\section*{Uptake curve for hot-atom adsorption and abstraction}

\subsection*{Premises and conventions}

Atomic hydrogen falls on an initially clean surface. ``Hot'' denotes an atom that has reached the surface but has not yet given up its excess energy to it. The word does not refer to the temperature of the source.

\begin{enumerate}
\item The surface has $N$ equivalent sites per area, each empty or holding one H atom. The coverage $\theta$ is the filled fraction, so $0\le\theta\le1$. $N$ times the area is large enough for $\theta$ to be treated as continuous.
\item A constant flux $J$ of H atoms arrives. Each atom enters the hot mobile state with probability $f$, independent of $\theta$, and otherwise returns to the gas without reacting. The rate of hot atoms per site is
\begin{equation}
\phi=\frac{fJ}{N}.
\label{eq:phi}
\end{equation}
\item A hot atom visits one site after another. Each visited site is filled with probability $\theta$, independently of the earlier visits.
\item At an empty site the atom sticks with probability $p_s$. At a filled site it abstracts the adsorbed atom with probability $p_a$; the H$_2$ formed leaves and the site becomes empty. If neither happens, the atom moves on. Both probabilities are positive and stay the same from visit to visit. Their ratio is $r=p_a/p_s>0$.
\item A hot atom leaves the mobile state by these two events alone. Hot atoms do not react with each other, and $\theta$ does not change during one trajectory.
\item Adsorbed atoms leave by abstraction alone, and H$_2$ does not adsorb.
\end{enumerate}

\subsection*{Step 1: fate of one hot atom}

The probability that a given visit ends the trajectory is
\begin{equation}
q=p_s(1-\theta)+p_a\theta .
\end{equation}
Since $p_s$ and $p_a$ are positive and at most 1, $0<q\le1$. The atom sticks at visit $n+1$ if $n$ visits without reaction come first. By independence this has probability $(1-q)^n p_s(1-\theta)$. Summing the geometric series gives
\begin{equation}
P_s=\sum_{n=0}^{\infty}(1-q)^n\,p_s(1-\theta)
=\frac{p_s(1-\theta)}{q}
=\frac{1-\theta}{1-\theta+r\theta}.
\label{eq:ps}
\end{equation}
The same sum with $p_a\theta$ in place of $p_s(1-\theta)$ gives
\begin{equation}
P_a=\frac{r\theta}{1-\theta+r\theta},
\qquad P_s+P_a=1 .
\label{eq:pa}
\end{equation}
The separate sizes of $p_s$ and $p_a$ have dropped out: they set the number of visits, while $r$ sets the outcome.

\subsection*{Step 2: rate equation}

Sticking adds one adsorbed atom. Abstraction removes one, and the incoming atom leaves with it. Hence
\begin{equation}
\frac{d\theta}{dt}=\phi\,(P_s-P_a)
=\phi\,s(\theta),
\qquad
s(\theta)=\frac{1-(1+r)\theta}{1-(1-r)\theta}.
\label{eq:rate}
\end{equation}
The denominator equals $(1-\theta)+r\theta$, which is positive for $0\le\theta\le1$. The sign of $s$ is therefore that of its numerator. Uptake stops at
\begin{equation}
\theta_\infty=\frac{1}{1+r}.
\label{eq:sat}
\end{equation}
There $1-\theta_\infty=r\theta_\infty$, so $P_s=P_a=1/2$: sticking and abstraction go on at equal rates. The saturation coverage does not depend on the flux.

\subsection*{Step 3: integration}

For $0\le\theta<\theta_\infty$ the factor $s$ is positive and the variables separate. With $\theta=0$ at $t=0$,
\begin{equation}
\phi t=\int_0^{\theta}
\frac{1-(1-r)\theta'}{1-(1+r)\theta'}\,d\theta' .
\label{eq:int}
\end{equation}
Write the numerator as a multiple of the denominator plus a constant:
\begin{equation}
1-(1-r)\theta'
=\frac{1-r}{1+r}\bigl[1-(1+r)\theta'\bigr]+\frac{2r}{1+r}.
\end{equation}
The terms in $\theta'$ agree, and the constants agree because $(1-r)+2r=1+r$. The integrand becomes
\begin{equation}
\frac{1-r}{1+r}+\frac{2r}{1+r}\,\frac{1}{1-(1+r)\theta'} .
\end{equation}
The last fraction has the antiderivative $-\ln[1-(1+r)\theta']/(1+r)$, which vanishes at $\theta'=0$. Therefore
\begin{equation}
\boxed{\;
\phi t=\frac{1-r}{1+r}\,\theta
-\frac{2r}{(1+r)^2}\,\ln\bigl[1-(1+r)\theta\bigr],
\qquad 0\le\theta<\frac{1}{1+r}.\;}
\label{eq:main}
\end{equation}
The integrand of \eqref{eq:int} is positive, so the right side of \eqref{eq:main} rises strictly from zero. The logarithm makes it diverge as $\theta\to\theta_\infty$. Each finite time thus has one coverage, and saturation is approached as $t\to\infty$.

\subsection*{Step 4: coverage as a function of time}

Let $u=1-\theta/\theta_\infty$ be the unfilled fraction of the saturation coverage. Inserting $\theta=(1-u)/(1+r)$ in \eqref{eq:main} gives
\begin{equation}
(1+r)^2\phi t=(1-r)(1-u)-2r\ln u .
\label{eq:u}
\end{equation}
Set $\kappa=(1-r)/(2r)$, divide by $2r$, and exponentiate:
\begin{equation}
u\,e^{\kappa u}
=\exp\!\left[\kappa-\frac{(1+r)^2}{2r}\,\phi t\right].
\label{eq:exp}
\end{equation}
For $r\ne1$, multiply by $\kappa$. The Lambert function $W$, defined by $W(z)e^{W(z)}=z$, then gives
\begin{equation}
\theta(t)=\frac{1}{1+r}\left\{1-\frac1\kappa\,
W_0\!\left(\kappa\exp\!\left[\kappa-\frac{(1+r)^2}{2r}\phi t\right]\right)\right\}.
\label{eq:lambert}
\end{equation}
The principal branch $W_0$ applies because $\kappa>-1/2$ and $0<u\le1$ imply $\kappa u>-1$. For $r=1$, $\kappa=0$ and \eqref{eq:exp} gives directly $\theta=(1-e^{-2\phi t})/2$.

\subsection*{Step 5: both ends of the curve}

Differentiating $s$ in \eqref{eq:rate} gives
\begin{equation}
\frac{ds}{d\theta}=-\frac{2r}{[1-(1-r)\theta]^2}<0 .
\label{eq:slope}
\end{equation}
The net uptake per hot atom thus falls steadily. At the clean surface $s=1$ and $ds/d\theta=-2r$, so
\begin{equation}
\theta=\phi t-r(\phi t)^2+O\bigl((\phi t)^3\bigr).
\end{equation}
Near saturation $u\to0$ and $e^{\kappa u}\to1$ in \eqref{eq:exp}. The remaining gap decays exponentially:
\begin{equation}
u\simeq e^{\kappa}e^{-t/t_r},
\qquad t_r=\frac{2r}{(1+r)^2\phi}.
\label{eq:late}
\end{equation}
For $r\to0$ at fixed $\theta<1$, \eqref{eq:main} reduces to $\phi t=\theta$: every hot atom finds an empty site and stays.

\subsection*{Step 6: hydrogen molecules formed}

Let $A$ be the number of abstraction events per site since $t=0$, and $S$ the number of sticking events. Each hot atom ends in one of the two, so $S+A=\phi t$. The adsorbed atoms number $S-A=\theta$. Subtraction gives
\begin{equation}
A=\frac{\phi t-\theta}{2}.
\label{eq:A}
\end{equation}
Each event forms one H$_2$ molecule.

\subsection*{Numerical illustration: Si(111) facing a tungsten filament}

Model the Si(111) face by equivalent sites with an assumed density $N=$ 8 × 10¹⁴ $\mathrm{cm^{-2}}$. A hot tungsten filament supplies H atoms at an assumed constant flux $J=$ 10¹³ $\mathrm{cm^{-2}\,s^{-1}}$ at the surface. Assume also $f=$ 0.8 and $r=$ 0.2. The numbers below are results of this model.

From \eqref{eq:phi}, $\phi=$ 0.0100 $\mathrm{s^{-1}}$. From \eqref{eq:sat}, $\theta_\infty=$ 0.833.

For a chosen fraction $g=\theta/\theta_\infty=1-u$ of saturation, \eqref{eq:u} gives the time
\begin{equation}
t=\frac{(1-r)g-2r\ln(1-g)}{(1+r)^2\phi}.
\label{eq:tg}
\end{equation}
With \eqref{eq:A} this yields:

\begin{center}
\begin{tabular}{cccc}
\hline
$g$ & $\theta$ & $t$ (s) & H$_2$ formed per site, $A$ \\
\hline
0.5 & 0.417 & 47.0 & 0.0268 \\
0.9 & 0.750 & 114 & 0.195 \\
0.99 & 0.825 & 183 & 0.502 \\
\hline
\end{tabular}
\end{center}

At $g=$ 0.9 the surface has formed 1.56 × 10¹⁴ H$_2$ molecules per $\mathrm{cm^2}$, and a fraction 0.171 of all hot atoms has ended in abstraction. With the same $\phi$ but no abstraction, the coverage 0.750 would be reached after $\theta/\phi=$ 75 s instead of 114 s. The final approach to saturation has the time constant $t_r=$ 27.8 s from \eqref{eq:late}.

The plot below shows the coverage $\theta(t)$ from \eqref{eq:lambert} at fixed $\phi=$ 0.0100 $\mathrm{s^{-1}}$ for $r=$ 0.2, 0.5 and 2, together with uptake without abstraction. All curves leave the origin with the same slope. The larger $r$ is, the sooner the curve bends away from the straight line and the lower the coverage at which it levels off.

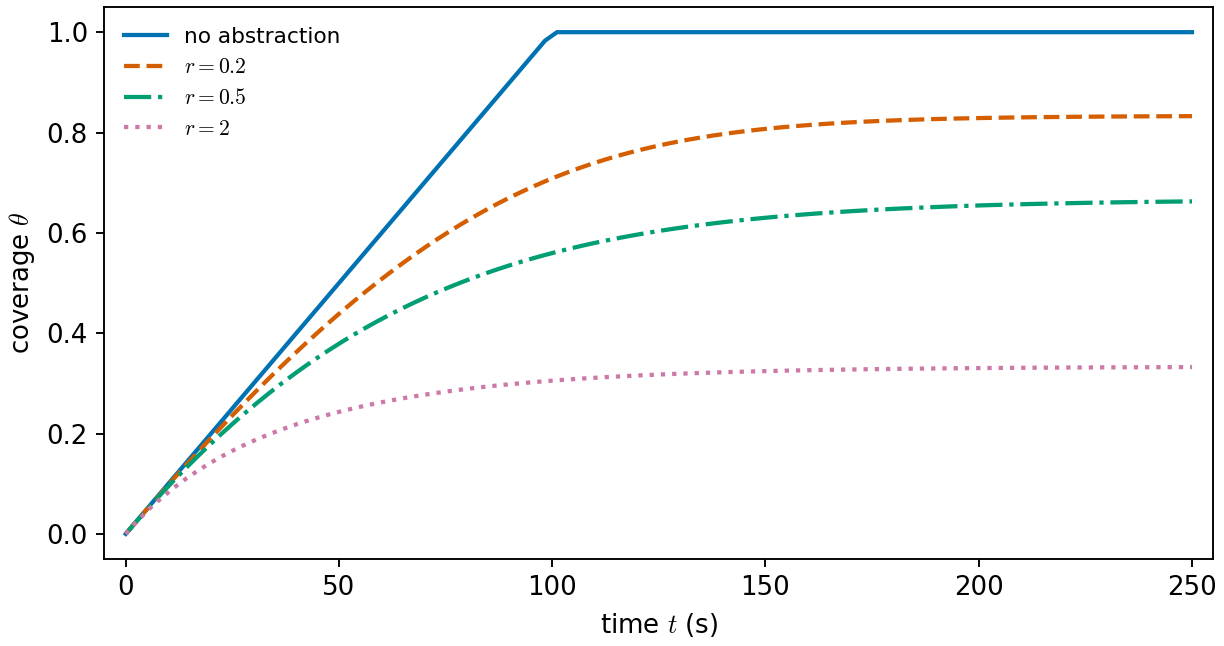

